\section*{Screened bond integrals from inversion of the overlap matrix}

\subsection*{Premises}

Atoms $i,j,k$ carry real orbitals $\phi_{i\mu}$, where $\mu,\nu,\lambda$ label the orbitals on one atom. With $H_{i\mu,j\nu}=\langle\phi_{i\mu}|\hat H|\phi_{j\nu}\rangle$ and $S_{i\mu,j\nu}=\langle\phi_{i\mu}|\phi_{j\nu}\rangle$, the one-electron levels $E$ and their coefficient vectors $c$ solve
\begin{equation}\label{gen}
Hc=ESc .
\end{equation}
The general derivation rests on four premises.
\begin{description}
\item[A1.] The orbitals on one atom are orthonormal, so $S=1+O$, and the on-site blocks of $O$ vanish.
\item[A2.] Each on-site block of $H$ is $\varepsilon_0$ times the unit matrix, with one $\varepsilon_0$ for all atoms and orbitals.
\item[A3.] A block between two atoms is a two-centre integral. It is a continuously differentiable function of the vector joining them, has the rotational and mirror symmetry of that axis, and depends on no third atom.
\item[A4.] The norm $w=\|O\|$, the largest absolute eigenvalue of $O$, is less than 1.
\end{description}
By A4 the eigenvalues of $S$ are at least $1-w>0$, so $S$ has an inverse and a positive definite square root.

\paragraph{Predict.} Add a constant $U$ to $\hat H$. Do the elements of $H$ between different atoms stay the same?

\paragraph{Answer.} They change wherever orbitals overlap, because $H$ becomes $H+US$. Since $\varepsilon_0$ becomes $\varepsilon_0+U$, the combination
\begin{equation}
B=H-\varepsilon_0S
\end{equation}
is unchanged. Its elements $\beta_{i\mu,j\nu}$ are the bare bond integrals, and by A1 and A2 its on-site blocks vanish. Equation~\eqref{gen} becomes $Bc=(E-\varepsilon_0)Sc$. From here on $\varepsilon_0$ is the zero of energy, so $Bc=ESc$.

\subsection*{Removing the overlap}

Multiplication by $S^{-1}$ gives the ordinary eigenvalue problem $S^{-1}Bc=Ec$.

\paragraph{Predict.} Can $S^{-1}B$ serve as the Hamiltonian of an orthogonal tight-binding model?

\paragraph{Answer.} Such a Hamiltonian must be symmetric. The transpose of $S^{-1}B$ is $BS^{-1}$, which differs from it unless $B$ and $S$ commute. The remedy is to split the inverse into two equal factors and put one on each side of $B$, which is L\"owdin's symmetric orthogonalisation:
\begin{equation}\label{low}
X=S^{-1/2},\qquad \tilde B=XBX .
\end{equation}
The new orbitals $\chi_{i\mu}=\sum_{k\lambda}\phi_{k\lambda}X_{k\lambda,i\mu}$ have the overlap matrix $XSX=1$, and $\tilde B$ is their Hamiltonian matrix. It is symmetric because $X$ and $B$ are. For $\tilde c=S^{1/2}c$,
\begin{equation}
\tilde B\tilde c=XBc=EXSc=E\tilde c ,
\end{equation}
so the levels are those of the original problem. The elements $\tilde\beta_{i\mu,j\nu}$ of $\tilde B$ between different atoms are the screened bond integrals.

\subsection*{Expansion in the overlap}

By A4 the binomial series of $(1+O)^{-1/2}$ converges. Write it as $X=1+\alpha_1O+\alpha_2O^2+\dots$.

\paragraph{Predict.} Which $\alpha_1$ and $\alpha_2$ make $X^2(1+O)=1$, and what is then the term of $\tilde B$ linear in $O$?

\paragraph{Answer.} The coefficient of $O$ gives $2\alpha_1+1=0$, and that of $O^2$ gives $2\alpha_2+\alpha_1^2+2\alpha_1=0$. Hence $\alpha_1=-1/2$ and $\alpha_2=3/8$. Insert the series on both sides of $B$, keeping the order of the factors:
\begin{equation}\label{ser}
\tilde B=B-\tfrac12(OB+BO)+Q ,
\end{equation}
\begin{equation}\label{rem}
Q=\tfrac38(O^2B+BO^2)+\tfrac14OBO+\dots
\end{equation}
To bound the remainder $Q$, note that the absolute values of the coefficients of $(1+w)^{-1/2}$ are the coefficients of $(1-w)^{-1/2}$. The square of the latter series is $1+w+w^2+\dots$. The norm of a product is at most the product of the norms, so the terms of order $l$ in $\tilde B$ together have a norm of at most $\|B\|w^l$. Summing from $l=2$ gives
\begin{equation}
\|Q\|\le\|B\|\,\frac{w^2}{1-w} .
\end{equation}
Below, ``first order'' means that $Q$ is dropped.

The plain inverse leads to the same first-order result. From $S^{-1}=1-O+O^2-\dots$, the symmetric part of $S^{-1}B$ is
\begin{equation}
B-\tfrac12(OB+BO)+\tfrac12(O^2B+BO^2)+\dots ,
\end{equation}
and subtracting Eq.~\eqref{ser} leaves $\tfrac18[O,[O,B]]$ as the leading difference.

\subsection*{Three-centre paths}

An element of $OB$ between atoms $i\ne j$ is a sum over the orbitals of an intermediate atom $k$.

\paragraph{Predict.} What do the terms $k=i$ and $k=j$ contribute?

\paragraph{Answer.} Both vanish. In $O_{i\mu,k\lambda}\beta_{k\lambda,j\nu}$, the choice $k=i$ picks an on-site block of $O$, and $k=j$ picks an on-site block of $B$. The same holds for $BO$ with the roles exchanged. To first order, therefore,
\begin{equation}\label{main}
\tilde\beta_{i\mu,j\nu}=\beta_{i\mu,j\nu}-\frac12\sum_{k\ne i,j}\sum_\lambda\bigl(O_{i\mu,k\lambda}\beta_{k\lambda,j\nu}+\beta_{i\mu,k\lambda}O_{k\lambda,j\nu}\bigr).
\end{equation}
Each term is a path $i\to k\to j$ with one overlap leg and one bond leg. It arises because $\chi_{i\mu}$ acquires a tail $-\tfrac12O_{i\mu,k\lambda}\phi_{k\lambda}$ on atom $k$, and this tail has a bond integral with $j$. The second term is the tail of $\chi_{j\nu}$ bonding with $i$.

Where the bare integral is not zero, it can be factored out:
\begin{equation}\label{eta}
\tilde\beta_{i\mu,j\nu}=\beta_{i\mu,j\nu}\,(1-\eta_{i\mu,j\nu}),\qquad
\eta_{i\mu,j\nu}=\frac{(OB+BO)_{i\mu,j\nu}}{2\beta_{i\mu,j\nu}} .
\end{equation}
This defines the screening function $\eta$. The bond integral is weakened for $0<\eta<1$, reversed in sign for $\eta>1$, and strengthened for $\eta<0$. Although $B$ and $O$ are two-centre quantities, $\tilde\beta$ depends on the positions of the surrounding atoms.

\subsection*{A check in closed form}

Take one orbital on each of three atoms, numbered 1, 2, 3. Let $\beta_{12}=b$, $\beta_{13}=\beta_{23}=t$, $O_{12}=0$ and $O_{13}=O_{23}=o$. The eigenvalues of $O$ are $0$ and $\pm u$, with $u=\sqrt2\,o$, so A4 requires $2o^2<1$.

\paragraph{Predict.} Is the first-order change of $\beta_{12}$ equal to $-ot/2$, $-ot$ or $-2ot$?

\paragraph{Answer.} The two terms of Eq.~\eqref{main} are equal and add to $-ot$. To confirm this without the series, form $\phi_\pm=(\phi_1\pm\phi_2)/\sqrt2$. The orbital $\phi_-$ has energy $-b$ and neither overlaps nor couples with the others. In the basis $(\phi_+,\phi_3)$,
\begin{equation}
S=\begin{pmatrix}1&u\\u&1\end{pmatrix},\quad
B=\begin{pmatrix}b&\sqrt2\,t\\\sqrt2\,t&0\end{pmatrix},\quad
X=\begin{pmatrix}X_+&X_-\\X_-&X_+\end{pmatrix}.
\end{equation}
The eigenvectors $(1,\pm1)$ of $S$ have the eigenvalues $1\pm u$, so $X_\pm=\tfrac12[(1+u)^{-1/2}\pm(1-u)^{-1/2}]$. Matrix multiplication gives $\tilde B_{++}=X_+^2b+2\sqrt2\,X_+X_-t$, where
\begin{equation}
X_+^2=\frac12\left[\frac1{1-u^2}+\frac1{\sqrt{1-u^2}}\right],\qquad 2X_+X_-=-\frac{u}{1-u^2}.
\end{equation}
Returning to orbitals 1 and 2 gives $\tilde\beta_{12}=\tfrac12(\tilde B_{++}-\tilde B_{--})$ with $\tilde B_{--}=-b$, that is
\begin{equation}
\tilde\beta_{12}=\frac b2+\frac b4\left[\frac1{1-2o^2}+\frac1{\sqrt{1-2o^2}}\right]-\frac{ot}{1-2o^2}.
\end{equation}
Its expansion, $b-ot+\tfrac34bo^2+\dots$, reproduces both Eq.~\eqref{main} and the leading term of Eq.~\eqref{rem}.

\subsection*{Screening of $dd$ integrals by $s$ orbitals}

\begin{description}
\item[A5.] The atoms are alike, and each carries five $d$ orbitals and one $s$ orbital. The $dd$ and $ss$ overlaps between different atoms are zero.
\end{description}
For a $dd$ element, the overlap leg in Eq.~\eqref{main} then forces $\lambda$ to be the $s$ orbital of atom $k$. The $s$ orbitals remain in the basis, and what follows is the $dd$ block of $\tilde B$.

Put the $z$ axis along the bond from $i$ to $j$, and use the same axes on both atoms. Order the $d$ orbitals as $3z^2-r^2$, $zx$, $yz$, $x^2-y^2$, $xy$. By A3 the bare block is $\mathrm{diag}(\beta_\sigma,\beta_\pi,\beta_\pi,\beta_\delta,\beta_\delta)$. In the direction $\mathbf n$ with polar angle $\theta$ and azimuth $\varphi$, the five angular functions, with equal norms, form the column vector
\begin{equation}\label{f}
f(\mathbf n)=(g_\sigma,\ g_\pi\cos\varphi,\ g_\pi\sin\varphi,\ g_\delta\cos2\varphi,\ g_\delta\sin2\varphi)^{T},
\end{equation}
\begin{equation}
g_\sigma=\tfrac12(3\cos^2\theta-1),\quad g_\pi=\sqrt3\sin\theta\cos\theta,\quad g_\delta=\tfrac{\sqrt3}2\sin^2\theta .
\end{equation}
Let $o(r)$ and $t(r)$ be the overlap and bond integral between an $s$ orbital and a $d$ orbital of $\sigma$ type pointing at it from a distance $r$.

\paragraph{Predict.} What are the integrals between the $d$ orbital $\mu$ and an $s$ orbital in an arbitrary direction $\mathbf n$?

\paragraph{Answer.} Expand orbital $\mu$ in $d$ orbitals whose axis is $\mathbf n$. By axial symmetry the $\pi$ and $\delta$ components have zero integrals with the $s$ orbital. Along $\mathbf n$ these components vanish and the $\sigma$ function equals 1, so the coefficient of the $\sigma$ component is $f_\mu(\mathbf n)$. The integrals are thus $o(r)f_\mu(\mathbf n)$ and $t(r)f_\mu(\mathbf n)$.

Let $r_{ik}$ and $\mathbf n_{ik}$ be the distance and direction from $i$ to $k$. In Eq.~\eqref{main} each path now factorises into a radial weight and an angular matrix:
\begin{equation}\label{dd}
\tilde\beta_{i\mu,j\nu}=\beta_{i\mu,j\nu}-\sum_{k\ne i,j}W(r_{ik},r_{jk})\,f_\mu(\mathbf n_{ik})f_\nu(\mathbf n_{jk}),
\end{equation}
\begin{equation}
W(r,r')=\tfrac12\,[o(r)t(r')+t(r)o(r')] .
\end{equation}
The weight is symmetric in the two legs and does not depend on the sign chosen for the $s$ orbital. Let $\theta_i$ and $\theta_j$ be the interior angles of the triangle $ijk$ at $i$ and $j$. Atom $k$ has the same azimuth from both ends, but its polar angle from $j$ is $\pi-\theta_j$. In $f(\mathbf n_{jk})$, therefore, $g_\pi(\theta_j)$ enters with a minus sign, while $g_\sigma$ and $g_\delta$ keep their signs.

\subsection*{The two shells of the bcc lattice}

For a lattice parameter $a$, the first three shells lie at $R_1=\sqrt3\,a/2$, $R_2=a$ and $R_3=\sqrt2\,a$.
\begin{description}
\item[A6.] All bare integrals vanish at and beyond a cutoff $r_c$, with $R_2<r_c\le R_3$.
\end{description}
Measure positions in units of $a/2$, with $i$ at the origin. Its neighbours within range are the eight sites $(\pm1,\pm1,\pm1)$ and the six sites of type $(2,0,0)$. A path needs a site $k$ that is also within range of $j$.

\paragraph{Predict.} How many paths screen a second-shell bond, and how much do they change $\beta_\sigma$?

\paragraph{Answer.} For $j=(0,0,2)$ there are four, through $k=(\pm1,\pm1,1)$. Both legs have length $R_1$, so the common weight is $W_2=W(R_1,R_1)$. Both interior angles have the cosine $1/\sqrt3$, for which
\begin{equation}\label{ga}
(g_\sigma,g_\pi,g_\delta)=\bigl(0,\ \sqrt{2/3},\ 1/\sqrt3\bigr).
\end{equation}
Since $g_\sigma=0$, these paths leave $\beta_\sigma$ unchanged.

Take $x$ and $y$ along the cube axes, so that the azimuths are the odd multiples of $\pi/4$. Over the four atoms, $\cos^2\varphi$ and $\sin^2\varphi$ each sum to 2, $\cos^22\varphi$ sums to 0, and $\sin^22\varphi$ sums to 4. The products of different azimuthal factors sum to zero. With $G=\sum_kf(\mathbf n_{ik})f(\mathbf n_{jk})^T$, each $\pi$ element is $-\tfrac23\cdot2$ and the $xy$ element is $\tfrac13\cdot4$:
\begin{equation}\label{G2}
G_2=\mathrm{diag}\bigl(0,\,-\tfrac43,\,-\tfrac43,\,0,\,\tfrac43\bigr).
\end{equation}
The environment thus splits the two $\delta$ integrals, which are equal in the bare block.

\paragraph{Predict.} Repeat the count for the first-shell bond to $j=(1,1,1)$. Can both legs be first-shell distances?

\paragraph{Answer.} They cannot, because two sites of type $(1,1,1)$ are at least $a$ apart. There are six paths, in two sets of three. The sites of type $(2,0,0)$ with a positive coordinate lie at $R_2$ from $i$ and $R_1$ from $j$, with $\cos\theta_i=1/\sqrt3$ and $\cos\theta_j=1/3$. The sites $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$ have these distances and angles interchanged. All six share the weight $W_1=W(R_1,R_2)$. For the cosine $1/3$,
\begin{equation}\label{gb}
(g_\sigma,g_\pi,g_\delta)=\bigl(-\tfrac13,\ \tfrac{2\sqrt6}9,\ \tfrac{4\sqrt3}9\bigr).
\end{equation}
Choose the $x$ axis of the bond along $(2,-1,-1)$. The first set then has $\varphi=0,\pm2\pi/3$, and the second has these azimuths increased by $\pi$.

Each path has one end described by Eq.~\eqref{ga}, so the $\sigma$ element is again zero. The product of the two values of $g_\pi$ is $4/9$, and so is that of the two values of $g_\delta$. Each squared azimuthal factor sums to 3 over the six atoms, giving $-4/3$ for the $\pi$ elements and $4/3$ for the $\delta$ elements.

Two kinds of mixed product survive. The sum of $\cos\varphi\cos2\varphi$ is $3/2$ over the first set and $-3/2$ over the second, and the sum of $\sin\varphi\sin2\varphi$ has the opposite signs. The element between $zx$ and $x^2-y^2$, in either order, is therefore
\begin{equation}
\frac32\left(\sqrt{\frac23}\,\frac{4\sqrt3}9-\frac{2\sqrt6}9\,\frac1{\sqrt3}\right)=\frac{\sqrt2}3 ,
\end{equation}
and the whole matrix is
\begin{equation}\label{G1}
G_1=\frac13\begin{pmatrix}0&0&0&0&0\\0&-4&0&\sqrt2&0\\0&0&-4&0&-\sqrt2\\0&\sqrt2&0&4&0\\0&0&-\sqrt2&0&4\end{pmatrix}.
\end{equation}
The screened first-shell block contains a $\pi$--$\delta$ coupling, which the axial symmetry of a two-centre integral forbids.

For shell $\ell=1,2$ the correction to the block is $-W_\ell G_\ell$. In particular,
\begin{equation}\label{pi}
\tilde\beta_\pi^{(\ell)}=\beta_\pi(R_\ell)+\tfrac43W_\ell,\qquad
\eta_\pi^{(\ell)}=-\frac{4W_\ell}{3\beta_\pi(R_\ell)} .
\end{equation}
If $o$ and $t$ have opposite signs and $\beta_\pi>0$, then $W_\ell<0$ and $\eta_\pi^{(\ell)}>0$.

\subsection*{The step between the shells}

The $\pi$ elements of $G_1$ and $G_2$ are equal, so the difference in screening comes from the radial factors. Assume the power laws $\beta_{\sigma,\pi,\delta}\propto r^{-n}$ and $o,t\propto r^{-m}$, with $n,m>0$, up to a distance $r_a$ with $R_2\le r_a<r_c$. Between $r_a$ and $r_c$ the functions fall smoothly to zero. Write $\rho=R_2/R_1=2/\sqrt3$.

\paragraph{Predict.} In one crystal, which shell has the larger $|\eta_\pi|$?

\paragraph{Answer.} The second shell does, for two reasons. Its paths have two short legs in place of one short and one long leg, so $W_2/W_1=\rho^m$. Its bare integral is also smaller by the factor $\rho^{-n}$. Hence
\begin{equation}\label{ratio}
\eta_\pi^{(2)}/\eta_\pi^{(1)}=\rho^{\,n+m},
\end{equation}
whatever the amplitudes of the integrals.

\paragraph{Predict.} Could a steeper function of distance absorb this difference for all lattice parameters?

\paragraph{Answer.} Compare two bonds of equal length $R$: a first-shell bond in a crystal with $a=\rho R$, and a second-shell bond in a crystal with $a=R$. The range premises hold in both if $\rho R\le r_a$ and $r_c\le\sqrt2\,R$. The legs are $R$ and $\rho R$ in the first case, and both are $R/\rho$ in the second. Thus $W_1=\rho^{-m}o(R)t(R)$ and $W_2=\rho^{2m}o(R)t(R)$. The bare integrals are equal and cancel in the difference
\begin{equation}\label{jump}
\tilde\beta_\pi^{(2)}(R)-\tilde\beta_\pi^{(1)}(R)=\tfrac43\,o(R)t(R)\,\bigl(\rho^{2m}-\rho^{-m}\bigr).
\end{equation}
This is nonzero whenever $ot\ne0$, so no single function of distance describes both bonds. As $a$ varies, each shell traces its own curve, and a graph against bond length jumps where it passes from one curve to the other.

\paragraph{Predict.} Does this jump make the forces discontinuous?

\paragraph{Answer.} It compares two different environments. By A3, each term of Eq.~\eqref{dd} is continuously differentiable in the atomic positions, so moving an atom produces no jump. For example, put one atom $k$ at a height $h$ above the midpoint of a bond of length $R$, at $\varphi=0$. Both legs have $r^2=R^2/4+h^2$, and $\sin\theta\cos\theta=Rh/(2r^2)$. This atom changes the $zx$ integral by
\begin{equation}
\Delta\beta_{zx}=\frac{3R^2h^2}{4r^4}\,o(r)t(r),
\end{equation}
which vanishes on the bond axis and goes smoothly to zero at the cutoff.

For a finite cluster with a gap between filled and empty levels, the band energy is $\mathrm{tr}(D\tilde B)$, where $D$ is the density matrix in the orthonormal basis, spin included. By the Hellmann--Feynman theorem, the band force on atom $k$ at $\mathbf R_k$ is $-\mathrm{tr}(D\,\partial\tilde B/\partial\mathbf R_k)$. The blocks $ij$ and $ji$ are transposes of each other, so the bond $ij$ contributes
\begin{equation}
\mathbf F_k^{(ij)}=-2\sum_{\mu\nu}D_{i\mu,j\nu}\,\frac{\partial\tilde\beta_{i\mu,j\nu}}{\partial\mathbf R_k}.
\end{equation}
Through its screening, a bond exerts a continuous force on a third atom.

\subsection*{Numerical illustration: a model of bcc Mo}

All parameters of this model are assumed, and the results are the model's. The lattice parameter is $a=3.2$~\AA, so $R_1=2.77$~\AA. At that distance the bare integrals are $\beta_\sigma=-1.5$~eV, $\beta_\pi=1.0$~eV, $\beta_\delta=-0.25$~eV, $t=-1.2$~eV and $o=0.1$. The exponents are $n=5$ and $m=3$, and the ranges are $r_a=3.8$~\AA{} and $r_c=4.4$~\AA. A second crystal, expanded to $\rho a=3.70$~\AA, has the same radial functions. Both crystals satisfy the range premises.

To verify A4, form the Bloch sum of the $sd$ overlaps at wave vector $\mathbf q$, using the cube axes and $\boldsymbol\xi=\mathbf qa/2$. It is a five-component vector $p$, and the nonzero eigenvalues of $O$ at that wave vector are $\pm|p|$. The first shell gives
\begin{equation}
p_{xy}=-\tfrac8{\sqrt3}\,o(R_1)\sin\xi_x\sin\xi_y\cos\xi_z
\end{equation}
and its two cyclic counterparts. Their squared trigonometric factors are three of the eight non-negative terms of the product of $\sin^2\xi+\cos^2\xi$ over the three axes, so they sum to at most 1. The second shell gives the other two components, whose squares add to
\begin{equation}
2\,o(R_2)^2\,[(C_x-C_y)^2+(C_y-C_z)^2+(C_z-C_x)^2],
\end{equation}
with $C_x=\cos2\xi_x$ and so on. The bracket is convex in the three cosines, so its maximum, 8, lies where each is $\pm1$. Both maxima are reached at $\boldsymbol\xi=(\pi/2,\pi/2,0)$, and therefore
\begin{equation}
w=\sqrt{\tfrac{64}3\,o(R_1)^2+16\,o(R_2)^2}.
\end{equation}
This gives $w=0.530$ for the reference crystal and $w=0.344$ for the expanded one, both below 1.

The path weights are $W_1=-0.0779$~eV and $W_2=-0.120$~eV in the reference crystal, and $W_1=-0.0329$~eV in the expanded crystal.

\paragraph{Predict.} The bare second-shell $\delta$ integral is $-0.122$~eV. Using Eq.~\eqref{G2}, decide whether either $\delta$ integral changes sign.

\paragraph{Answer.} Subtracting $W_\ell G_\ell$ from the bare blocks gives the following first-order values, with energies in eV.
\begin{center}
\begin{tabular}{lccc}
\hline
 & Shell 1 & Shell 2 & Shell 1, expanded\\
\hline
Length (\AA) & $2.77$ & $3.20$ & $3.20$\\
$\beta_\sigma=\tilde\beta_\sigma$ & $-1.500$ & $-0.731$ & $-0.731$\\
$\beta_\pi$ & $1.000$ & $0.487$ & $0.487$\\
$\tilde\beta_\pi$ & $0.896$ & $0.327$ & $0.443$\\
$\eta_\pi$ & $0.104$ & $0.328$ & $0.090$\\
$\beta_\delta$ & $-0.250$ & $-0.122$ & $-0.122$\\
$\tilde\beta_{x^2-y^2}$ & $-0.146$ & $-0.122$ & $-0.078$\\
$\tilde\beta_{xy}$ & $-0.146$ & $0.038$ & $-0.078$\\
$\tilde\beta_{zx,\,x^2-y^2}$ & $0.037$ & $0$ & $0.016$\\
\hline
\end{tabular}
\end{center}
At this order the second-shell $xy$ integral changes sign, with $\eta=1.31$, while its $x^2-y^2$ partner is unscreened.

In the reference crystal the $\pi$ integral loses 10.4\% of its bare value in the first shell and 32.8\% in the second. The ratio of these fractions is $\rho^{n+m}=3.16$, as Eq.~\eqref{ratio} requires. The last two columns describe bonds of the same length and the same bare integrals. Their screened $\pi$ integrals differ by $-0.116$~eV, the step of Eq.~\eqref{jump} from the first-shell curve to the second-shell curve.

The plot below shows the bare $\pi$ integral and the first-order screened integrals of both shells against the bond length $R$, as $a$ varies with the radial functions held fixed ($n=5$, $m=3$). The range premises hold for the first shell up to $R=r_a/\rho=3.29$~\AA{} and for the second from $R=r_c/\sqrt2=3.11$~\AA; past these limits the curves merely continue the power laws. Between the two vertical lines both curves apply and the second shell is the more strongly screened, with the two points at $R=3.20$~\AA{} marking the step.

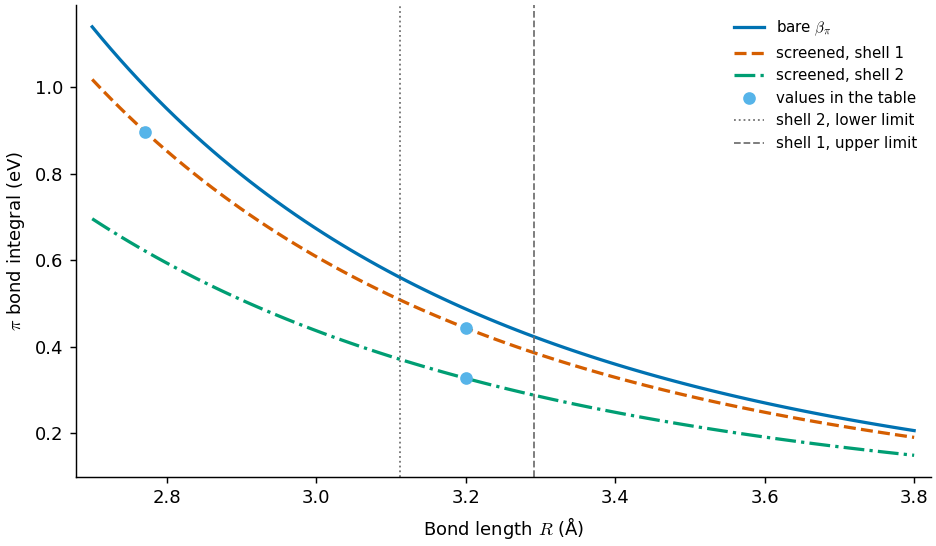

